Dear colleague,

A thin layer of glass that shrinks at the bonded interface bends a silicon–glass pair in proportion to its distance from the pair's neutral plane, and a suitable ratio of the two thicknesses makes that distance zero. I derive the curvature and this ratio below, find what remains when the ratio is missed, and end with numbers for 300 µm of silicon on 500 µm of glass.

1. Premises and conventions

Take a silicon wafer of thickness h_s bonded to a glass wafer of thickness h_g, both discs of radius R, and write H = h_s + h_g. The coordinates x and y lie in the bonded interface, with their origin on the axis of the discs, and r² = x² + y². The coordinate z is measured from the interface and is positive into the silicon, which I call upward. The silicon thus fills 0 < z < h_s and the glass fills −h_g < z < 0. Extension and tensile stress count as positive. The premises are these.

(P1) Anodic bonding has driven the mobile cations out of the glass in the slab −x_d < z < 0, where x_d < h_g. This depleted layer is uniform. Cut loose from its surroundings, it would change every in-plane length by the fraction e, without shear. I call e its free strain; shrinkage means e < 0. Both e and x_d are given quantities, independent of the stress and of the wafer thicknesses.

(P2) Both wafers are linearly elastic. The glass is isotropic, and the depleted layer has the same elastic constants as the rest of it. The silicon is a cubic crystal with its cube axes along x, y and z.

(P3) The bond neither slips nor opens, so the displacement is continuous through the whole thickness.

(P4) Strains and slopes are small. I use the linear relation between strain and displacement, which drops the term of half the squared slope from the in-plane strain.

(P5) No external load acts, gravity included, and the two outer faces are free of traction. The radius is much larger than H. At the rim I require zero net force and zero net moment per unit length, in place of zero traction at each depth. By Saint-Venant's principle the self-balanced traction left over affects a strip along the rim, and the stresses below are those of the interior.

(P6) With e = 0 the pair would be flat and unstressed.

Section 8 relaxes the uniformity of the layer in (P1) and the equality of its elastic constants in (P2). Section 9 relaxes (P6).

2. Stress and the biaxial moduli

I look for a state in which the stress depends on z alone and is the same in all in-plane directions: σ_xx = σ_yy = σ(z) and σ_xy = 0. The choice will be justified by constructing a displacement that produces this stress and meets the conditions of (P3) and (P5).

For a stress that depends on z alone, the three equations of equilibrium reduce to

dσ_xz/dz = 0,  dσ_yz/dz = 0,  dσ_zz/dz = 0.

These three components make up the traction on a horizontal plane, so they are continuous across the internal boundaries. They vanish on the outer faces by (P5), and therefore they vanish at every depth. The single function σ(z) remains.

Hooke's law connects the stress with the elastic strain, which is the total strain minus the free strain. Let ε(z) be the total in-plane strain and ε*(z) the in-plane free strain, equal to e in the depleted layer and zero elsewhere. Write η = ε − ε* for the in-plane elastic strain and η_z for the elastic strain along z. In the silicon, with stiffness constants C₁₁ and C₁₂, the in-plane and normal stresses are

σ = (C₁₁ + C₁₂)η + C₁₂η_z,
0 = C₁₁η_z + 2ηC₁₂.

The second line gives η_z = −2(C₁₂/C₁₁)η, and putting this into the first makes σ proportional to η. In the glass, with Young's modulus E and Poisson's ratio ν, the stress σ along x produces the strain σ/E along x, and the equal stress along y adds −νσ/E. Hence η = (1 − ν)σ/E. Both materials thus obey

σ(z) = M(z)[ε(z) − ε*(z)],   (1)

where M(z) is the biaxial modulus of the material at height z:

M_s = C₁₁ + C₁₂ − 2(C₁₂²/C₁₁),   M_g = E/(1 − ν).   (2)

3. The strain is linear in z

An in-plane strain ε(z), equal in all directions, is produced by the displacements u_x = xε(z) and u_y = yε(z), which leave the axis in place. The shear stresses vanish, and so by (P1) and (P2) do the shear strains. With a prime for d/dz, the conditions ∂u_x/∂z + ∂u_z/∂x = 0 and ∂u_y/∂z + ∂u_z/∂y = 0 read

∂u_z/∂x = −xε′(z),   ∂u_z/∂y = −yε′(z).

They integrate to

u_z = −(r²/2)ε′(z) + f(z),

with f a function still free. The strain along z is then ∂u_z/∂z = −(r²/2)ε″(z) + f′(z). It must be independent of r, because the stress and the free strain are. Therefore ε″ = 0 within each of the three regions: silicon, depleted glass and undepleted glass.

Now use (P3). Continuity of u_x and u_y at an internal boundary makes ε continuous there. Continuity of u_z at every r makes ε′ continuous too. One straight line therefore describes the total strain through the whole pair, and I write it as

ε(z) = ε₀ + κ(z − z_n).   (3)

Here z_n is a reference height, to be chosen in the next section, and ε₀ is the strain at that height. The function f is fixed, up to a rigid shift, by the strain along z. Any free strain of the layer along z enters f and leaves ε(z) untouched, so a change in the layer's thickness contributes nothing to the bending.

Since ε′ = κ, each horizontal plane takes the shape u_z = −κr²/2 + constant, and κ is its curvature. I define the bow b as the height of the centre above the rim:

b = κR²/2.   (4)

Positive κ and b mean that the outer face of the silicon is convex. Negative values mean that it is concave.

4. The neutral plane and the bending stiffness

Three integrals over the thickness describe the elastic response of the pair. Integrals without stated limits run from −h_g to h_s. The first is the stretching stiffness,

A = ∫ M dz = M_s h_s + M_g h_g.   (5)

The second is the first moment of the modulus. The silicon contributes M_s h_s²/2 and the glass, lying at negative z, contributes −M_g h_g²/2. With the abbreviation

Δ = M_s h_s² − M_g h_g²

we have ∫ Mz dz = Δ/2. I choose the reference height as the centroid of the modulus,

z_n = (Δ/2)/A = (M_s h_s² − M_g h_g²)/[2(M_s h_s + M_g h_g)],   (6)

so that

∫ M(z − z_n) dz = 0.   (7)

By (7), a strain proportional to z − z_n carries no net force. The plane z = z_n is thus the one left unstretched by pure bending, and I call it the neutral plane. It lies in the silicon when Δ > 0 and in the glass when Δ < 0.

The third integral is the bending stiffness about that plane. Expanding the square and using ∫ Mz dz = Az_n gives

D = ∫ M(z − z_n)² dz = (M_s h_s³ + M_g h_g³)/3 − Az_n².   (8)

D is positive, because its integrand is. It is built from the biaxial moduli, and it is the moment per unit length needed for unit curvature in both directions at once.

A more compact form follows on inserting (6) into (8) and multiplying by A:

AD = (M_s h_s + M_g h_g)(M_s h_s³ + M_g h_g³)/3 − Δ²/4.

Put P = M_s h_s M_g h_g. The product of the two brackets is M_s²h_s⁴ + M_g²h_g⁴ + P(h_s² + h_g²). Its first two terms equal Δ² + 2Ph_s h_g, so the whole product is Δ² + PH². Hence

AD = (Δ²/4 + PH²)/3.   (9)

5. The curvature

The two unknowns ε₀ and κ are fixed by the rim conditions of (P5). The traction on the rim is σ(z), directed along the radius, so the net force and the net moment per unit length vanish when

∫ σ dz = 0,   ∫ σ(z − z_n) dz = 0.   (10)

Because the net force is zero, the moment may be taken about any height, and I have taken it about z_n. Insert (1) and (3). In the force condition the term in κ drops out by (7), which leaves Aε₀ − ∫ Mε* dz = 0. In the moment condition the term in ε₀ drops out by (7), which leaves Dκ − ∫ Mε*(z − z_n) dz = 0. The two conditions have separated:

ε₀ = (1/A) ∫ Mε* dz,   κ = (1/D) ∫ Mε*(z − z_n) dz.   (11)

With these values the state satisfies equilibrium, Hooke's law, continuity and the boundary conditions of (P5), which justifies the form chosen for the stress. The steps to (11) used no particular dependence of M or ε* on z, provided that A, z_n and D are computed from the actual M(z).

For the depleted layer, Mε* equals M_g e between −x_d and 0 and is zero elsewhere. The integral of z − z_n over that interval is −x_d²/2 − z_n x_d. Therefore

ε₀ = M_g e x_d/A,   κ = −M_g e x_d (z_n + x_d/2)/D.   (12)

You can read the curvature as a force times a lever arm, divided by a stiffness. The force per unit length, −M_g e x_d, is the tension the layer would carry if it were held at its original size. The arm, z_n + x_d/2, is the height of the neutral plane above the middle of the layer.

For shrinkage, κ has the sign of the arm. If the neutral plane lies above the middle of the layer, the layer contracts the glass side of the pair and the silicon face becomes convex. If it lies below, the layer contracts the silicon side and the silicon face becomes concave.

The thin-layer limit is x_d → 0 at fixed product e x_d. Calling the curvature in this limit κ₀, and using (6) and (9) for the second form, we obtain

κ₀ = −M_g e x_d z_n/D = −6M_g e x_d Δ/(Δ² + 4PH²).   (13)

Its magnitude is |κ₀| = M_g |e| x_d |z_n|/D. In this limit e and x_d enter through their product, so a measured curvature cannot separate them. Subtracting (13) from (12) gives the term that the limit leaves out:

κ − κ₀ = −M_g e (x_d²/2)/D.   (14)

Relative to κ₀ this term is x_d/(2z_n). The condition for using (13) in place of (12) is therefore x_d/2 ≪ |z_n|: the layer has to be thin compared with its distance from the neutral plane.

Equation (13) contains the case of a film on a single substrate. Let h_s → 0. Then z_n = −h_g/2 and D = M_g h_g z_n²/3, so κ₀ = 6e x_d/h_g². In terms of the film stress σ_f = −M_g e this is |κ₀| = 6|σ_f| x_d/(M_g h_g²), which is Stoney's formula.

6. The cancellation

The denominator of (13) is positive. For a layer with e x_d ≠ 0, the thin-layer curvature therefore vanishes if and only if Δ = 0, that is, when

M_s h_s² = M_g h_g²,  or  h_s/h_g = ρ  with  ρ = √(M_g/M_s).   (15)

At this ratio the neutral plane coincides with the bonded interface, and a force applied there has no lever arm. The condition contains neither e nor x_d, so you can choose the thicknesses without knowing how strongly the glass shrinks.

For a layer of finite thickness, (12) puts the zero at z_n = −x_d/2, with the neutral plane in the middle of the layer. By (6) this means Δ + Ax_d = 0, which rearranges to

M_s h_s(h_s + x_d) = M_g h_g(h_g − x_d).   (16)

This condition is still independent of e. Its right side is positive, and its left side grows steadily from zero as h_s increases. For a given glass thickness there is thus one silicon thickness that satisfies it, and the curvature changes sign there. Solving the quadratic for h_s at fixed h_g, or for h_g at fixed h_s, and keeping the positive root, we find

h_s* = −x_d/2 + √[x_d²/4 + ρ²h_g(h_g − x_d)],
h_g* = x_d/2 + √[x_d²/4 + h_s(h_s + x_d)/ρ²].   (17)

To first order in x_d the first square root is ρh_g − ρx_d/2, so h_s* ≈ ρh_g − (1 + ρ)x_d/2. The finite layer moves the zero below the value given by (15) by an amount proportional to x_d.

The flat pair is still stressed. With κ = 0 the total strain is ε₀ at every height. By (1) and (12), the silicon carries the stress M_s ε₀, the undepleted glass carries M_g ε₀, and the layer carries

M_g(ε₀ − e) = −M_g e (1 − M_g x_d/A).

Since M_g x_d < A, a shrinking layer is in tension and the material on both sides of it is in compression.

These stresses give a second route to (16). The silicon carries the force M_s ε₀h_s per unit length, acting at a distance (h_s + x_d)/2 above the middle of the layer. The undepleted glass carries M_g ε₀(h_g − x_d), acting at a distance h_g/2 below it. The layer's own uniform stress has no moment about its middle. The two remaining moments have opposite senses, and setting their magnitudes equal reproduces (16).

7. Near the cancellation

To see how closely you must meet the ratio, hold h_g fixed and write h_s = ρh_g(1 + δ), with |δ| ≪ 1. Since M_s = M_g/ρ²,

Δ = M_g h_g²[(1 + δ)² − 1] = M_g h_g²(2δ + δ²).

The numerator of (13) is then already of first order in δ, so the denominator may be taken at δ = 0. There Δ = 0, P = M_g²h_g²/ρ, and the total thickness is H₀ = (1 + ρ)h_g. Substitution gives, to first order in δ,

κ₀ ≈ −3ρ e x_d δ/H₀².   (18)

A change dh_s of the silicon thickness changes δ by dh_s/(ρh_g). With (4), the thin-layer bow therefore passes through zero with the slope

db/dh_s = −3e x_d R²/(2h_g H₀²).   (19)

To this order, the permitted error in the silicon thickness is the permitted bow divided by the magnitude of this slope.

At δ = 0 itself, κ₀ vanishes and the term (14) is what remains. With z_n = 0 and M_s h_s² = M_g h_g², equation (8) gives D = M_g h_g²H₀/3. A pair cut to the ratio (15) thus keeps the curvature

κ_res = −3e x_d²/(2h_g²H₀).   (20)

At fixed e this is of second order in x_d, and for shrinkage it leaves the silicon face convex.

8. A graded layer and a layer of different stiffness

Suppose first that the free strain varies with the depth ξ = −z as e(ξ), for 0 < ξ < x_d, and keeps one sign. Define its integral and its centroid by

S = ∫ e(ξ) dξ,   ξ_c = (1/S) ∫ ξ e(ξ) dξ,

both integrals running from 0 to x_d. In (11) the factor z − z_n becomes −(ξ + z_n), and so

κ = −M_g S (z_n + ξ_c)/D.   (21)

This is (12) with S in place of e x_d and ξ_c in place of x_d/2. Because e(ξ) keeps one sign, ξ_c lies between 0 and x_d and tends to zero with x_d. The thin-layer condition (15) therefore holds whatever the shape of such a profile.

Suppose instead that the layer is uniform but has its own biaxial modulus M_d. Equation (11) then gives κ = −M_d e x_d(z_n + x_d/2)/D, with z_n and D computed from the three-layer M(z). The zero still requires z_n = −x_d/2, which by (7) means

∫ M(z + x_d/2) dz = 0.

The layer contributes nothing to this integral, since z + x_d/2 is odd about its middle. The silicon contributes M_s h_s(h_s + x_d)/2, and the undepleted glass contributes −M_g h_g(h_g − x_d)/2. Their sum vanishes under condition (16). A change of stiffness on depletion thus alters the size of the bow away from the zero, but it does not move the zero.

9. Mismatch between the two wafers

Return to the layer of (P1) and (P2), and now let the whole silicon wafer have a uniform free strain m relative to the glass. For a pair that is free of mismatch at a temperature T_b and is observed at T, with constant expansion coefficients α_s and α_g, this strain is m = (α_s − α_g)(T − T_b).

Equation (11) is linear in ε*, so the curvature κ_m caused by m adds to that of the layer. A free strain common to both wafers gives no curvature, by (7), so I may assign m to the silicon and zero to the glass. Integrating over the silicon gives

κ_m = m M_s h_s(h_s/2 − z_n)/D.

From (5) and (6), h_s/2 − z_n = M_g h_g (H/2)/A. Hence κ_m = mP(H/2)/(AD), and with (9),

κ_m = (3/2)(m/H)/[1 + Δ²/(4PH²)].   (22)

At fixed total thickness and fixed m, the magnitude of κ_m is greatest when Δ = 0. The ratio that cancels the bow of the thin layer is thus the ratio at which the pair responds most strongly to mismatch.

This lets you separate the two causes. In the thin-layer limit, a pair that satisfies (15) has the curvature (3/2)(m/H), from which you obtain m. For a second pair with Δ ≠ 0 and the same m, subtract (22) from the measured curvature; the remainder gives e x_d through (13).

10. Numerical illustration

Take h_s = 300 µm, h_g = 500 µm and R = 50 mm, with m = 0. For silicon I use the compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (listed by Oses 2018), for which (2) gives M_s = 180.2 GPa. The glass is a model, with an assumed biaxial modulus M_g = 80 GPa, an assumed depleted thickness x_d = 1 µm and an assumed free strain e = −0.005. The results that follow belong to this model.

The two terms of Δ are

M_s h_s² = 1.622 × 10⁴ N,   M_g h_g² = 2.000 × 10⁴ N.

The glass term is the larger, so the neutral plane lies in the glass. Equations (5), (6) and (8) give

A = 9.41 × 10⁷ N/m,   z_n = −20.1 µm,   D = 4.92 N·m.

The layer acts with the force −M_g e x_d = 400 N/m on the arm z_n + x_d/2 = −19.6 µm. From (12) and (4),

κ = −0.00159 m⁻¹,   b = −1.99 µm.

The bow is negative, so the silicon face is concave. The thin-layer formula (13) gives κ₀ = −0.00163 m⁻¹, which is larger in magnitude by 2.6 percent. The term dropped in (P4) reaches (κR)²/2 = 3.2 × 10⁻⁹ at the rim, less than a hundredth of the bending strain |κ|H/2 = 6.4 × 10⁻⁷.

The strain of the neutral plane is ε₀ = −4.25 × 10⁻⁶. By (1) and (3), the middle of the layer carries a tensile stress of 400 MPa, and the silicon at the interface carries a compressive stress of magnitude 0.772 MPa. By (22), a mismatch strain m = −8.5 × 10⁻⁷ would produce the same curvature as the layer does.

The cancellation ratio is ρ = 0.666, against the actual ratio h_s/h_g = 0.600. With the glass kept at 500 µm, condition (15) asks for 333.1 µm of silicon. At that thickness (20) leaves a bow of 45 nm, and by (19) the bow changes by 54 nm for each micrometre of silicon. The zero for the finite layer lies, by (17), at h_s* = 332.3 µm. Beyond it the sign is reversed: with 350 µm of silicon, (12) and (4) give b = 0.90 µm, and the silicon face is convex.

The change of sign at h_s* appears in the plot of the bow from (12) and (4) against the silicon thickness, with h_g = 500 µm, R = 50 mm, x_d = 1 µm and e = −0.005 held fixed. The straight line has the slope (19) and passes through the thin-layer zero at 333.1 µm. It follows the full result near the cancellation, but farther away it underestimates the concave bow of thinner silicon and overestimates the convex bow of thicker silicon.

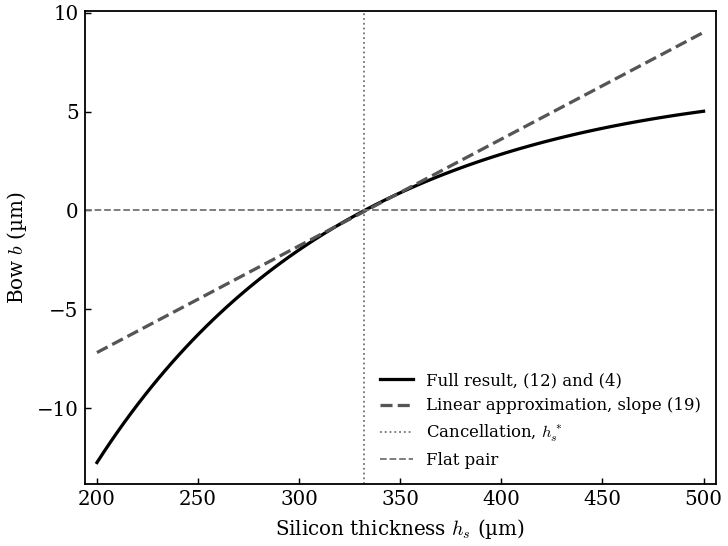

Your pair has less silicon than h_s*, so thinning reaches the zero from the glass side. With the silicon kept at 300 µm, (17) gives h_g* = 451.5 µm. Removing 48.5 µm from the outer face of the glass, by a process that adds no free strain of its own, takes the bow of the model pair from −1.99 µm to zero.